\section{Exceptional points and the convergence radius of the two-level correlation model}

\subsection{Premises and conventions}

Let a Hamiltonian be split as $H=H_0+V$, and let
\begin{equation}
H(\lambda)=H_0+\lambda V ,
\end{equation}
so that $\lambda=0$ is the zeroth-order problem and $\lambda=1$ the full one. Two orthonormal real states $\Phi_1,\Phi_2$ span a space that $H_0$ and $V$ do not leave. Both are eigenstates of $H_0$, with energies $a_1<a_2$. The matrix elements of $V$ are real: $v_1$ and $v_2$ on the diagonal, $\delta\neq0$ off the diagonal. With
\begin{equation}
\beta=a_2-a_1>0,\qquad \gamma=v_2-v_1,
\end{equation}
the matrix of $H(\lambda)$ is
\begin{equation}
H(\lambda)=(a_1+\lambda v_1)\,\mathbf 1+
\begin{pmatrix}0&\lambda\delta\\ \lambda\delta&\beta+\lambda\gamma\end{pmatrix}.
\label{eq:ham}
\end{equation}
The parameter $\lambda$ may be complex; $\beta,\gamma,\delta$ are real. The perturbation series is the Taylor series, about $\lambda=0$, of the eigenvalue that starts at $a_1$. The question is when this series converges at $\lambda=1$, and to what.

\subsection{Eigenvalues and exceptional points}

Subtract half the trace from the matrix in \eqref{eq:ham}. The remainder is
\begin{equation}
M(\lambda)=\frac12\begin{pmatrix}-(\beta+\lambda\gamma)&2\lambda\delta\\ 2\lambda\delta&\beta+\lambda\gamma\end{pmatrix}.
\end{equation}
In its square the off-diagonal terms cancel, which leaves
\begin{equation}
M(\lambda)^2=\tfrac14 D(\lambda)\,\mathbf 1,\qquad
D(\lambda)=(\beta+\lambda\gamma)^2+4\lambda^2\delta^2 .
\label{eq:disc}
\end{equation}
The eigenvalues of the traceless matrix $M$ are therefore $\pm\frac12\sqrt{D}$, and those of $H(\lambda)$ are
\begin{equation}
E_\pm(\lambda)=a_1+\lambda v_1+\tfrac12(\beta+\lambda\gamma)\pm\tfrac12\sqrt{D(\lambda)} .
\label{eq:eig}
\end{equation}
The root is fixed by $\sqrt{D(0)}=\beta$, so that $E_-(0)=a_1$.

The levels meet where $D=0$. Since
\begin{equation}
D(\lambda)=\bigl[\beta+\lambda(\gamma+2i\delta)\bigr]\bigl[\beta+\lambda(\gamma-2i\delta)\bigr],
\end{equation}
this happens at
\begin{equation}
\lambda_\pm=-\frac{\beta}{\gamma\pm2i\delta}
=\frac{\beta(-\gamma\pm2i\delta)}{\gamma^2+4\delta^2}.
\label{eq:ep}
\end{equation}
The two points are complex conjugates with nonzero imaginary parts, because $\beta$ and $\delta$ are nonzero. They are thus distinct, and each is a simple zero of $D$. A circuit around one of them alone changes the sign of $\sqrt D$ and exchanges $E_+$ with $E_-$: each is a square-root branch point.

At $\lambda_\pm$ equation \eqref{eq:disc} gives $M^2=0$, while $M\neq0$ because $\lambda_\pm\delta\neq0$. A diagonalizable matrix whose square vanishes is itself zero, so $M$ cannot be diagonalized there. The two eigenvectors have merged along with the eigenvalues. Such a point is called an exceptional point.

\subsection{The radius of convergence}

Both points lie at the distance
\begin{equation}
R=|\lambda_\pm|=\frac{\beta}{Q},\qquad Q=\sqrt{\gamma^2+4\delta^2},
\label{eq:radius}
\end{equation}
from the origin. In the disc $|\lambda|<R$ the function $D$ has no zero. The disc is simply connected, so $\sqrt D$ is analytic in it and the Taylor series of $E_-$ converges there. The radius is not larger than $R$. If it were, $E_-$ would have an analytic continuation to a neighbourhood of $\lambda_\pm$, with a bounded derivative. But
\begin{equation}
\frac{dE_-}{d\lambda}=v_1+\frac{\gamma}{2}-\frac{D'(\lambda)}{4\sqrt{D(\lambda)}}
\end{equation}
is unbounded as $\lambda\to\lambda_\pm$ from inside the disc, since $D'(\lambda_\pm)\neq0$ at a simple zero. Hence $R$ is the radius of convergence. The series converges at $\lambda=1$ if $R>1$ and diverges if $R<1$. The case $R=1$ needs the coefficients.

\subsection{The terms of the series and the boundary case}

Define an angle $\theta$, with $0<\theta<\pi$, by
\begin{equation}
x=\cos\theta=-\frac{\gamma}{Q},\qquad \sin\theta=\frac{2|\delta|}{Q}.
\label{eq:angle}
\end{equation}
By \eqref{eq:ep} the exceptional points are $Re^{\pm i\theta}$. With $s=\lambda/R$,
\begin{equation}
\sqrt{D(\lambda)}=\beta\sqrt{1-2xs+s^2}=\beta\sum_{n=0}^{\infty}c_n s^n .
\end{equation}
To find $c_n$, differentiate the root and use the generating function of the Legendre polynomials, $(1-2xs+s^2)^{-1/2}=\sum_n P_n(x)s^n$:
\begin{equation}
\frac{d}{ds}\sqrt{1-2xs+s^2}=(s-x)\sum_{n=0}^{\infty}P_n(x)s^n .
\end{equation}
Comparison of the coefficients of $s^{n-1}$ gives, for $n\ge2$,
\begin{equation}
n c_n=P_{n-2}(x)-xP_{n-1}(x).
\end{equation}
The recurrence $(2n-1)xP_{n-1}=nP_n+(n-1)P_{n-2}$ removes the product $xP_{n-1}$:
\begin{equation}
c_n=\frac{P_{n-2}(x)-P_n(x)}{2n-1},\qquad n\ge2 .
\label{eq:cn}
\end{equation}
The first two coefficients are $c_0=1$ and $c_1=-x$. In \eqref{eq:eig} they cancel the term $\frac12(\beta+\lambda\gamma)$, because $\beta x/R=-\gamma$. Thus
\begin{equation}
E_-(\lambda)=a_1+\lambda v_1+\sum_{n=2}^{\infty}e_n\lambda^n,\qquad
e_n=-\frac{\beta}{2R^n}\,\frac{P_{n-2}(x)-P_n(x)}{2n-1}.
\label{eq:en}
\end{equation}
For $n=2$, $P_0-P_2=\frac32(1-x^2)=\frac32\sin^2\theta$, and \eqref{eq:en} becomes $e_2=-\delta^2/\beta$, the second-order energy of a two-level system.

Now let $R=1$. Bernstein's inequality, $|P_n(\cos\theta)|\le\sqrt{2/(\pi n\sin\theta)}$ for $n\ge1$ and $0<\theta<\pi$, applied to both polynomials in \eqref{eq:cn} gives
\begin{equation}
|c_n|\le\frac{2}{2n-1}\sqrt{\frac{2}{\pi(n-2)\sin\theta}},\qquad n\ge3 .
\end{equation}
The bound falls as $n^{-3/2}$, so the series converges absolutely on the circle $|\lambda|=R$. The boundary case belongs to the convergent ones.

It remains to identify the sum at $\lambda=1$. On the real axis $D$ is positive, because its zeros \eqref{eq:ep} are not real. The root that starts at $\beta>0$ therefore stays positive from $\lambda=0$ to $\lambda=1$, and $E_-(1)$ is the lower eigenvalue of $H$. For $R>1$ the series sums to this value by analyticity, and for $R=1$ by Abel's theorem. The result is
\begin{equation}
\boxed{\;\text{the series converges at }\lambda=1
\iff \beta^2\ge\gamma^2+4\delta^2\;}
\label{eq:crit}
\end{equation}
and its sum is then the lower eigenvalue of $H$. The condition constrains the splitting of $H$ as well as $H$ itself: the eigenvalues at $\lambda=1$ depend on the gap through the sum $\beta+\gamma$, whereas $R$ depends on $\beta$ and $\gamma$ separately.

\subsection{The restricted M{\o}ller--Plesset series of the Hubbard dimer}

Two electrons occupy two sites with hopping energy $-t$ and on-site repulsion $U$, where $t,U>0$. The symmetry orbitals are $g=(\chi_1+\chi_2)/\sqrt2$ and $u=(\chi_1-\chi_2)/\sqrt2$, with one-electron energies $-t$ and $+t$. A repulsion integral over four real orbitals is $U$ times the sum over sites of the product of their four amplitudes. Each amplitude is $\pm1/\sqrt2$, so
\begin{equation}
(gg|gg)=(uu|uu)=(gg|uu)=(gu|gu)=\frac U2 .
\end{equation}
The closed-shell states $g^2$ and $u^2$ are the two singlets that are even under exchange of the sites; the third singlet, $gu$, is odd and does not mix with them. In the even space
\begin{equation}
H=\begin{pmatrix}-2t+U/2&U/2\\U/2&2t+U/2\end{pmatrix}.
\end{equation}

The restricted reference is $g^2$. Its Fock operator does not mix $g$ and $u$, by the same symmetry, and has the orbital energies
\begin{align}
\varepsilon_g&=-t+(gg|gg)=-t+\tfrac U2,\\
\varepsilon_u&=t+2(gg|uu)-(gu|gu)=t+\tfrac U2 .
\end{align}
The M{\o}ller--Plesset operator $H_0$ is the sum of the two one-electron Fock operators, so $a_1=2\varepsilon_g=-2t+U$ and $a_2=2\varepsilon_u=2t+U$. Subtraction from the diagonal of $H$ gives $v_1=v_2=-U/2$. Hence
\begin{equation}
\beta=4t,\qquad\gamma=0,\qquad\delta=\frac U2,
\end{equation}
and \eqref{eq:ep} and \eqref{eq:eig} become
\begin{equation}
\lambda_\pm=\pm\frac{4it}{U},\qquad
E_-(\lambda)=U-\frac{\lambda U}{2}-\frac12\sqrt{16t^2+\lambda^2U^2}.
\end{equation}
By \eqref{eq:crit} the restricted series converges at $\lambda=1$ for $U\le4t$ and diverges for $U>4t$. At $U=4t$ the root is $4t\sqrt{1+\lambda^2}$, and its binomial series at $\lambda=1$ sums to $4t\sqrt2$.

\subsection{Illustration: the $2s^2$--$2p^2$ model of beryllium}

\paragraph{The model.} Two valence electrons move in the field of the nucleus and a frozen $1s^2$ core. This field is spherical and is contained in a one-electron operator $h$. The valence orbitals are restricted to one $2s$ and one $2p$ shell, with diagonal elements $h_s$ and $h_p$ of $h$. Two electrons in these shells form two ${}^1S$ states, $2s^2$ and $2p^2$; the configuration $2s2p$ has $L=1$. With radial functions $R_s,R_p$ and the angle $\omega$ between the position vectors, their spatial parts are
\begin{equation}
\Phi_1=\frac{R_s(r_1)R_s(r_2)}{4\pi},\qquad
\Phi_2=\frac{\sqrt3\cos\omega}{4\pi}\,R_p(r_1)R_p(r_2).
\end{equation}

\paragraph{Matrix elements.} Expand the repulsion as $1/r_{12}=\sum_k (r_<^k/r_>^{k+1})P_k(\cos\omega)$. The average of a function $f(\cos\omega)$ over both directions is $\frac12\int_{-1}^1f(u)\,du$. The angular factors are then
\begin{equation}
\frac32\int_{-1}^{1}u^2P_2(u)\,du=\frac25,\qquad
\frac{\sqrt3}{2}\int_{-1}^{1}uP_1(u)\,du=\frac1{\sqrt3}
\end{equation}
for the $k=2$ term within $2p^2$ and for the coupling, and 1 for the $k=0$ term within each configuration. Other values of $k$ drop out by orthogonality.

Take the same radial function for both shells, $R_s=R_p\propto r\,e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius. The radial integrals then depend on $k$ alone; call them $F_k$. The matrix elements of the full Hamiltonian, apart from the constant core energy, are
\begin{equation}
H_{11}=2h_s+F_0,\qquad H_{22}=2h_p+F_0+\tfrac25F_2,\qquad H_{12}=\tfrac{1}{\sqrt3}F_1 .
\end{equation}
In the Fock operator of $2s^2$, a $2p$ electron feels twice the Coulomb integral $F_0$ minus the exchange integral $\frac13F_1$, whose angular factor is $\frac12\int_{-1}^1uP_1\,du=\frac13$. Therefore
\begin{equation}
\varepsilon_s=h_s+F_0,\qquad \varepsilon_p=h_p+2F_0-\tfrac13F_1 .
\end{equation}
With $\Delta=\varepsilon_p-\varepsilon_s$ and the M{\o}ller--Plesset choice of $H_0$, the gap is $\beta=2\Delta$, and $\gamma=H_{22}-H_{11}-\beta$. The one-electron energies cancel in $\gamma$:
\begin{equation}
\beta=2\Delta,\qquad
\gamma=-2F_0+\tfrac25F_2+\tfrac23F_1,\qquad
\delta=\tfrac1{\sqrt3}F_1 .
\label{eq:be}
\end{equation}

\paragraph{Radial integrals.} In the variable $y=2\zeta r/a_0$ the normalized radial density is $y^4e^{-y}/4!$. The regions $y_2<y_1$ and $y_1<y_2$ contribute equally. With the Hartree energy $E_{\mathrm h}$,
\begin{align}
F_k&=\frac{4\zeta E_{\mathrm h}}{(4!)^2}\int_0^\infty dy_2\,y_2^{4+k}e^{-y_2}\int_{y_2}^\infty dy_1\,y_1^{3-k}e^{-y_1}\\
&=\frac{4\zeta E_{\mathrm h}}{(4!)^2}\,(3-k)!\sum_{j=0}^{3-k}\frac{(4+k+j)!}{j!\,2^{5+k+j}},\qquad k=0,1,2 .
\end{align}
The second line follows from $\int_{y}^\infty z^{m}e^{-z}dz=m!\,e^{-y}\sum_{j=0}^m y^j/j!$ and a gamma-function integral for each $j$.

\paragraph{Numbers.} The assumed parameters are $\zeta=1.0$ and $\Delta=11$~eV. The radial integrals are $F_0=9.885$~eV, $F_1=6.555$~eV and $F_2=4.783$~eV, and \eqref{eq:be} gives
\begin{equation}
\beta=22.00\ \text{eV},\qquad
\gamma=-13.49\ \text{eV},\qquad
\delta=3.784\ \text{eV}.
\end{equation}
The exceptional points lie at $\lambda_\pm=1.240\pm 0.6961\,i$, at the distance $R=1.422$ from the origin. Since $R>1$, the series of this model converges at $\lambda=1$. The correlation energy to which it converges is
\begin{equation}
E_-(1)-H_{11}=\tfrac12(\beta+\gamma)-\tfrac12\sqrt{(\beta+\gamma)^2+4\delta^2}=-1.4392\ \text{eV}.
\end{equation}
The partial sums $S_N=\sum_{n=2}^N e_n$ from \eqref{eq:en} are:
\begin{center}
\begin{tabular}{cc}
\hline
$N$ & $S_N$ (eV)\\
\hline
2 & $-0.65100$\\
4 & $-1.2755$\\
8 & $-1.4553$\\
16 & $-1.4388$\\
\hline
\end{tabular}
\end{center}
The sum $S_8$ lies below the eigenvalue, so the partial sums are not upper bounds to it. With $\zeta$ fixed, $\gamma$ and $\delta$ do not depend on $\Delta$, and \eqref{eq:crit} turns into a condition on the orbital gap: the series of the model converges if and only if $\Delta\ge\frac12\sqrt{\gamma^2+4\delta^2}=7.733$~eV.

How do the partial sums behave as the orbital gap crosses this threshold? The figure shows $S_2$, $S_8$ and $S_{30}$ against $\Delta$ at fixed $\zeta=1.0$, together with the correlation energy $E_-(1)-H_{11}$ from the lower eigenvalue. Well to the right of the line $R=1$, $S_{30}$ coincides with the eigenvalue on the scale of the plot, whereas at the left edge it lies farther from the eigenvalue than $S_8$, although the eigenvalue itself passes smoothly through the threshold.

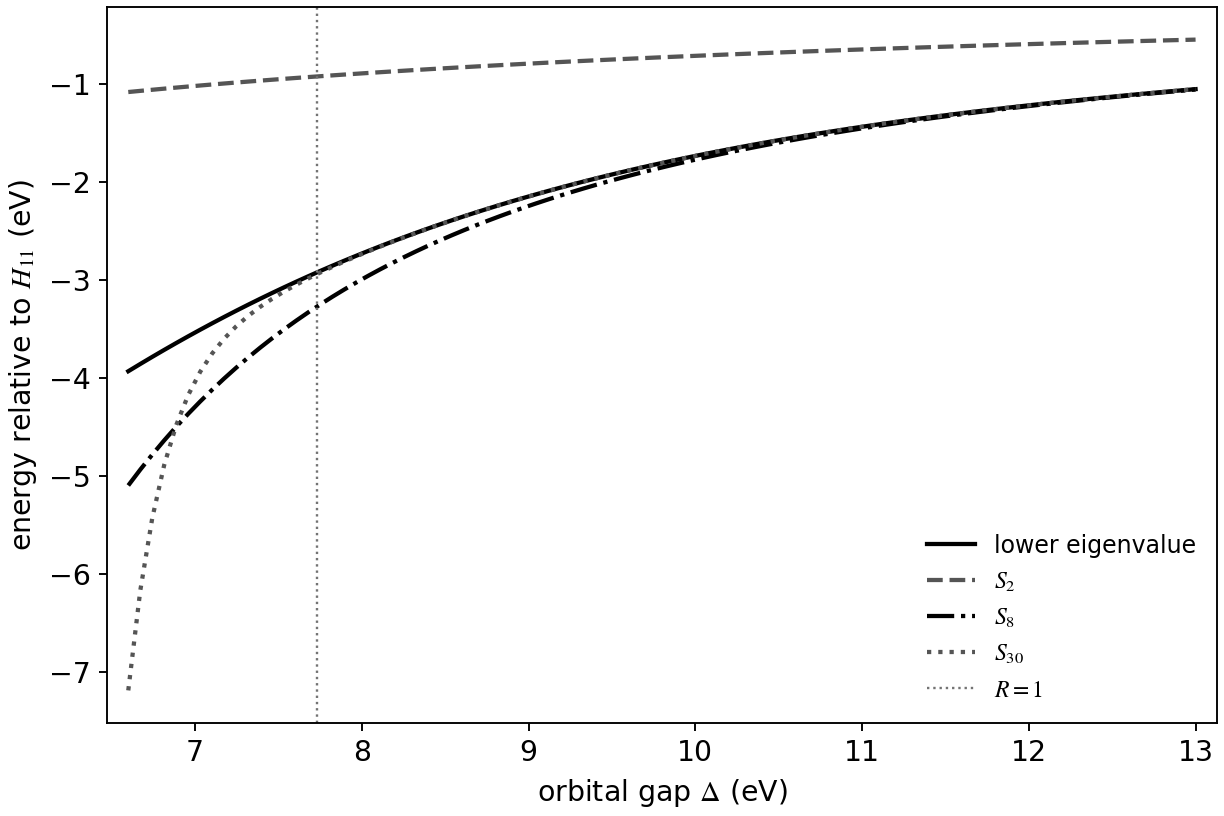

